# Pulse edges in a cooled skin-effect cable: solution key

## Question

A coaxial cable carries the edge of an electrostatic-discharge test pulse to a matched load. The cable is a model of a cooled copper cable: its conductors obey Ohm's law, and cooling lowers their resistivity. After the pure delay has been removed, a length $l$ has the transfer function

$$H(s)=e^{-Bl\sqrt{s}},\qquad B>0 .$$

1. Obtain $B$ from the skin effect in the two conductors. (4 marks)
2. Show by contour integration that an ideal unit step emerges as $\operatorname{erfc}\!\big(Bl/(2\sqrt t)\big)$, and find the rise time between 1/10 and 9/10 of the final value. (8 marks)
3. Obtain the same results from a diffusion equation, without an inversion integral. (8 marks)
4. Evaluate the rise time of the model cable, warm and cooled, for two lengths and for a joined pair. (5 marks)
5. State what each derivation assumes. (3 marks)

## Conventions

The Laplace transform of $f(t)$ is $\int_0^\infty e^{-st}f(t)\,dt$. The root $\sqrt s$ is the principal one, with its cut on the negative real axis, so $\operatorname{Re}\sqrt s>0$ off the cut. Time $t$ is counted from the end of the pure delay. The input voltage is a unit step, and the cable is at rest before it. The abbreviation $k=Bl$ has the dimension of the square root of a time. The error functions are

$$\operatorname{erf}(q)=\frac{2}{\sqrt\pi}\int_0^q e^{-u^2}du,\qquad \operatorname{erfc}(q)=1-\operatorname{erf}(q).$$

The times $t_1$ and $t_9$ are those at which the output reaches 1/10 and 9/10, and the rise time is $t_r=t_9-t_1$.

## Part 1: the coefficient B

Let $\xi$ be the depth below a conductor surface. The conductor has resistivity $\rho$ and permeability $\mu_0$. Its displacement current is omitted, and the penetration depth is taken as small compared with the radius and the thickness of the conductor, so the surface is treated as plane. With zero initial fields, the transformed tangential fields obey

$$E=-\rho\frac{dH_\xi}{d\xi},\qquad \frac{dE}{d\xi}=-s\mu_0H_\xi ,$$

where $H_\xi$ is the magnetic field at depth $\xi$. Elimination of $E$ gives

$$\frac{d^2H_\xi}{d\xi^2}=\frac{s\mu_0}{\rho}H_\xi .$$

The solution that decays inward is $H_\xi=H_0e^{-\xi\sqrt{s\mu_0/\rho}}$. The ratio of the fields at the surface is therefore

$$\frac{E_0}{H_0}=\rho\sqrt{\frac{s\mu_0}{\rho}}=\sqrt{s\mu_0\rho}.$$

The inner conductor has radius $a$, and the shield has inner radius $b$. A current $I$ produces the surface fields $I/(2\pi a)$ and $I/(2\pi b)$. The two conductors together add the series impedance per length

$$K\sqrt s,\qquad K=\sqrt{\mu_0\rho}\left(\frac1{2\pi a}+\frac1{2\pi b}\right).$$

Let $L'$ and $C'$ be the external inductance and the capacitance per length, with a lossless dielectric of constant permittivity. The propagation coefficient is

$$\gamma=\sqrt{(sL'+K\sqrt s)\,sC'}=s\sqrt{L'C'}\sqrt{1+\frac{K}{L'\sqrt s}} .$$

To first order in $K/(L'\sqrt s)$,

$$\gamma=s\sqrt{L'C'}+\frac{K}{2Z_0}\sqrt s,\qquad Z_0=\sqrt{\frac{L'}{C'}} .$$

A load equal to the characteristic impedance returns no wave, so the ratio of output to input voltage is $e^{-\gamma l}$. The first term of $\gamma$ gives the pure delay $l\sqrt{L'C'}$. The second gives $e^{-Bl\sqrt s}$ with

$$B=\frac{\sqrt{\mu_0\rho}}{2Z_0}\left(\frac1{2\pi a}+\frac1{2\pi b}\right).$$

At fixed geometry and permittivity, $B^2$ is proportional to $\rho$.

## Part 2: first derivation, by contour integration

**Step 1. Set up the inversion.** The transform of the input step is $1/s$. For $t>0$ and any $c>0$ the output is

$$v(t)=\frac1{2\pi i}\int_{c-i\infty}^{c+i\infty}\frac{e^{st-k\sqrt s}}{s}\,ds .$$

**Step 2. Close the contour.** Join the ends of the vertical line by large arcs of radius $R$ on the left, and connect the arcs by a path around the cut. On the arcs $|e^{-k\sqrt s}|\le1$ and $|1/s|=1/R$. Jordan's lemma removes the parts with $\operatorname{Re}s\le0$ as $R\to\infty$. The two short parts with $0<\operatorname{Re}s<c$ have bounded length and an integrand of at most $e^{ct}/R$, so they vanish too. The closed contour contains no singularity, and its total integral is zero.

**Step 3. Add the pieces at the cut.** On the upper side $s=xe^{i\pi}$ and $\sqrt s=i\sqrt x$. The path runs inward and contributes

$$-\int_0^\infty e^{-xt}e^{-ik\sqrt x}\,\frac{dx}{x}.$$

On the lower side $\sqrt s=-i\sqrt x$. The path runs outward and contributes

$$+\int_0^\infty e^{-xt}e^{ik\sqrt x}\,\frac{dx}{x}.$$

Both integrals start at the radius $\varepsilon$ of a small circle about the origin, and they are combined before $\varepsilon\to0$. Their sum is

$$2i\int_0^\infty e^{-xt}\frac{\sin(k\sqrt x)}{x}\,dx .$$

The small circle is traversed clockwise and contributes $-2\pi i$. Since all pieces and the vertical line add to zero,

$$v(t)=1-\frac1\pi J(k),\qquad J(k)=\int_0^\infty e^{-xt}\frac{\sin(k\sqrt x)}{x}\,dx .$$

**Step 4. Evaluate the integral.** With $x=y^2$,

$$J(k)=2\int_0^\infty e^{-ty^2}\frac{\sin(ky)}{y}\,dy .$$

The derivative of the integrand with respect to $k$ is bounded in magnitude by the integrable function $e^{-ty^2}$. Differentiation under the integral is therefore allowed, and

$$\frac{dJ}{dk}=2\int_0^\infty e^{-ty^2}\cos(ky)\,dy=\sqrt{\frac\pi t}\,e^{-k^2/(4t)} .$$

Because $J(0)=0$, integration from zero to $k$ gives

$$J(k)=\sqrt{\frac\pi t}\int_0^k e^{-\kappa^2/(4t)}\,d\kappa=\pi\operatorname{erf}\!\left(\frac{k}{2\sqrt t}\right).$$

Hence

$$\boxed{v(t)=\operatorname{erfc}\!\left(\frac{Bl}{2\sqrt t}\right)},\qquad t>0 .$$

**Step 5. Find the rise time.** The function erfc decreases with its argument, and the argument decreases with $t$. The output therefore rises monotonically from 0 to 1 and crosses each intermediate level once. Define $q_1$ and $q_9$ by

$$\operatorname{erfc}(q_1)=\frac1{10},\qquad \operatorname{erfc}(q_9)=\frac9{10}.$$

Numerical solution gives $q_1=$ 1.1631 and $q_9=$ 0.088856. From $k/(2\sqrt{t_j})=q_j$ follows $t_j=k^2/(4q_j^2)$, so

$$\boxed{t_r=N(Bl)^2},\qquad N=\frac14\left(\frac1{q_9^2}-\frac1{q_1^2}\right).$$

The constant is $N=$ 31.48. The two crossing times are $t_1=$ 0.185 $(Bl)^2$ and $t_9=$ 31.7 $(Bl)^2$. At constant $B$, the rise time grows as the square of the length.

## Part 3: second derivation, by diffusion and scaling

**Step 1. Pose a diffusion problem.** Let $z=Bx$ measure position $x$ along a uniform cable continued without end. Seek a bounded function $w(z,t)$ with

$$\frac{\partial w}{\partial t}=\frac{\partial^2w}{\partial z^2},\qquad w(0,t)=1,\qquad w(z,0)=0\quad(z>0).$$

Step 4 proves that this function is the delayed-time step response.

**Step 2. Use the scaling.** The replacement $z\to\lambda z$, $t\to\lambda^2t$ leaves the equation and both boundary values unchanged for every $\lambda>0$. A solution with the same invariance depends on $z$ and $t$ through one combination:

$$w(z,t)=F(\eta),\qquad \eta=\frac{z}{2\sqrt t}.$$

A fixed output level then belongs to a fixed $\eta$, so its time is proportional to $z^2$. The difference between two such times is also proportional to $z^2$. This gives the quadratic length law before $F$ is known.

**Step 3. Solve for the shape.** The derivatives are

$$\frac{\partial w}{\partial t}=-\frac{\eta}{2t}F'(\eta),\qquad \frac{\partial^2w}{\partial z^2}=\frac1{4t}F''(\eta).$$

Their equality requires $F''=-2\eta F'$, whence $F'=-Ae^{-\eta^2}$. The boundary value is $F(0)=1$, and the initial value is $F(\infty)=0$. Together they require

$$A\int_0^\infty e^{-u^2}du=1,\qquad A=\frac2{\sqrt\pi}.$$

Therefore

$$F(\eta)=1-\frac2{\sqrt\pi}\int_0^\eta e^{-u^2}du=\operatorname{erfc}(\eta).$$

**Step 4. Identify it with the cable response.** Let $W(z,s)$ be the Laplace transform of this $w$ for real $s>0$. Integration by parts, with $w(z,0)=0$ and $w$ bounded, turns $\partial w/\partial t$ into $sW$. On any closed interval of positive $z$, the first two $z$-derivatives of the explicit $w$ are bounded uniformly in $t$, so they may be taken outside the transform. Thus

$$\frac{\partial^2W}{\partial z^2}=sW,\qquad W=\alpha e^{-z\sqrt s}+\beta e^{z\sqrt s}.$$

Since $0\le w\le1$, the transform satisfies $0\le W\le1/s$ at every $z$, which requires $\beta=0$. As $z\to0$, $w\to1$ at each $t>0$, and dominated convergence gives $W\to1/s$. Hence $\alpha=1/s$ and

$$W(z,s)=\frac{e^{-z\sqrt s}}{s}.$$

At $z=Bl$ this is the transform of the cable output. Two continuous functions with the same Laplace transform are equal, so $v(t)=\operatorname{erfc}(Bl/(2\sqrt t))$.

**Step 5. Find the constant from the series.** Expansion of the Gaussian and integration term by term give

$$1-F(\eta)=\frac2{\sqrt\pi}\sum_{n=0}^\infty\frac{(-1)^n\eta^{2n+1}}{n!\,(2n+1)} .$$

Setting the right side to 9/10 gives $\eta_1=$ 1.1631. Setting it to 1/10 gives $\eta_9=$ 0.088856. The time at a level is $z^2/(4\eta^2)$, so

$$t_r=\frac{(Bl)^2}{4}\left(\frac1{\eta_9^2}-\frac1{\eta_1^2}\right).$$

The coefficient of $(Bl)^2$ is 31.48, in agreement with Part 2.

## Part 4: the model cable, warm and cooled

The inner conductor has radius 0.5 mm, and the shield has inner radius 1.7 mm. The dielectric has an assumed relative permittivity of 2. The conductors have an assumed resistivity of 16 nΩ m when warm and an assumed 4.0 nΩ m when cooled. Geometry and permittivity are held fixed during cooling. The results below belong to this model.

For the coaxial geometry,

$$Z_0=\frac1{2\pi}\sqrt{\frac{\mu_0}{\varepsilon_r\varepsilon_0}}\ln\frac ba ,$$

which gives 51.9 Ω. The expression for $B$ from Part 1 gives $B^2=$ 0.317 ps/m² warm and 0.0792 ps/m² cooled. The rise times follow from $t_r=NB^2l^2$:

| Length | Warm rise time | Cooled rise time |
|---|---|---|
| 50 m | 24.9 ns | 6.23 ns |
| 100 m | 99.7 ns | 24.9 ns |

Doubling the length multiplies each rise time by 4. Cooling divides the resistivity by 4, and it divides the rise time by the same factor. Because $t_r\propto\rho l^2$, the cooled cable of twice the length has the rise time of the warm cable of single length.

The plot below shows the step response $v(t)$ for the table entries, with geometry and permittivity held fixed; the warm cable of 50 m and the cooled cable of 100 m share one curve. On the logarithmic time axis the curves have the same shape, and each is shifted from the next by a factor of 4 in time. Each output crosses 1/10 early and approaches its final value slowly, so the rise time is set almost entirely by the crossing of 9/10.

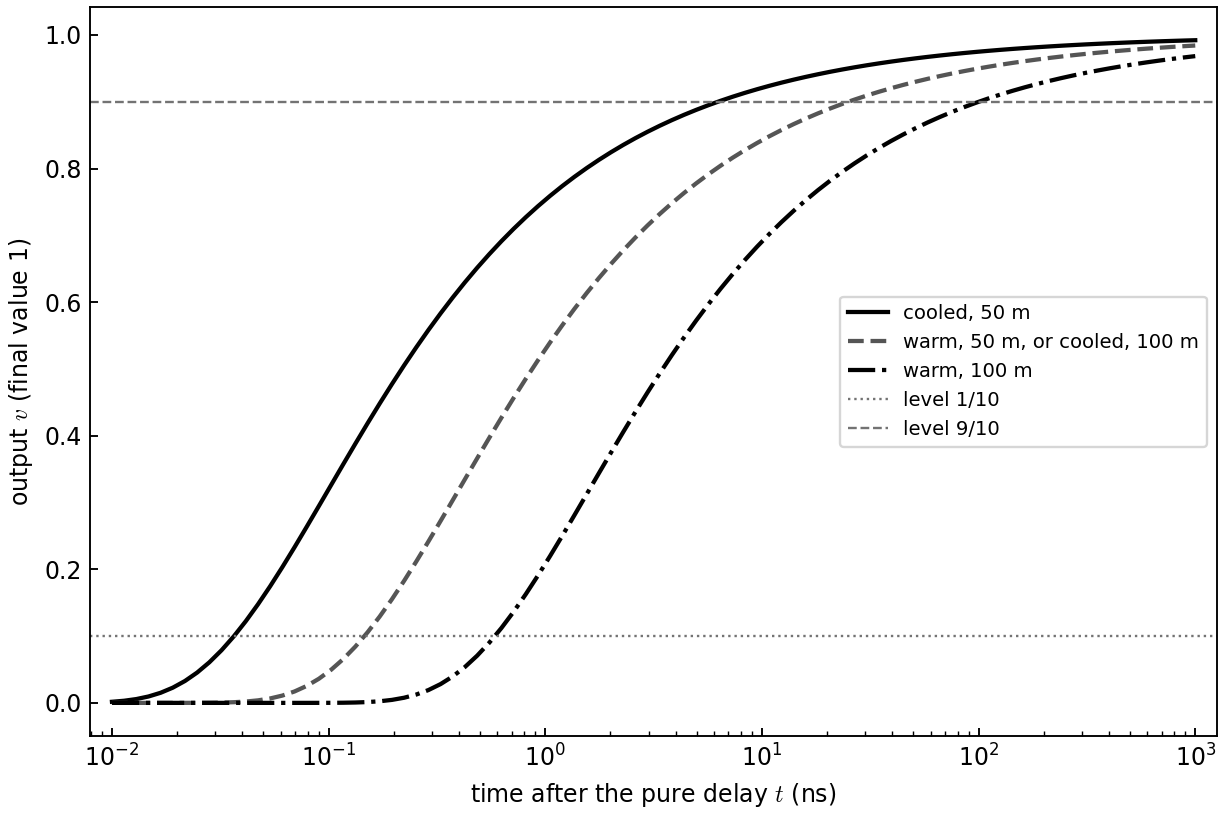

**A joined pair.** A warm section of length $l$ is followed by a cooled section of the same length and geometry. Reflections at the joint are omitted. The transfer functions multiply, so the exponents add:

$$k=B_{\rm warm}l+B_{\rm cool}l .$$

Since $\sqrt{t_r}=\sqrt N\,k$, the square roots of the section rise times add:

$$t_r=\left(\sqrt{t_{r,\rm warm}}+\sqrt{t_{r,\rm cool}}\right)^2 .$$

With 50 m in each section, the pair has a rise time of 56.1 ns.

**Check of the expansion.** In the table, $\rho l$ is largest for the warm cable of double length. At $s=1/t_9$ the expansion parameter is

$$\frac{K}{L'\sqrt s}=\frac{2B\sqrt{t_9}}{\sqrt{L'C'}} ,$$

with the value 0.076. The diffusion depth $\sqrt{\rho t_9/\mu_0}$, divided by the inner radius, is 0.071. Both ratios are below 1/10. Both are proportional to $\rho l$, so at the corresponding $t_9$ they are no larger for the other table entries.

## Part 5: what each route assumes

**Common premises.** The cable is linear, time-invariant and initially at rest. Its load is matched, and its input voltage is an ideal step. The transfer function after the delay is $e^{-Bl\sqrt s}$. The length law also requires the same $B$ at every length compared. The expression for $B$ rests on the further premises of Part 1: local Ohm's law, thick conductors with effectively plane surfaces, a lossless dielectric and the first-order expansion of $\gamma$.

**Contour route.** This route uses the analytic continuation of $e^{-k\sqrt s}$ to the complex plane cut along the negative real axis. It also uses the inversion theorem and the vanishing of the large arcs.

**Diffusion route.** This route treats $l$ as a variable and embeds the cable in a uniform one without end. It uses the transfer function for real $s>0$, the boundedness of the constructed solution and the uniqueness of the Laplace transform. It needs neither a contour nor values of $H$ at complex $s$.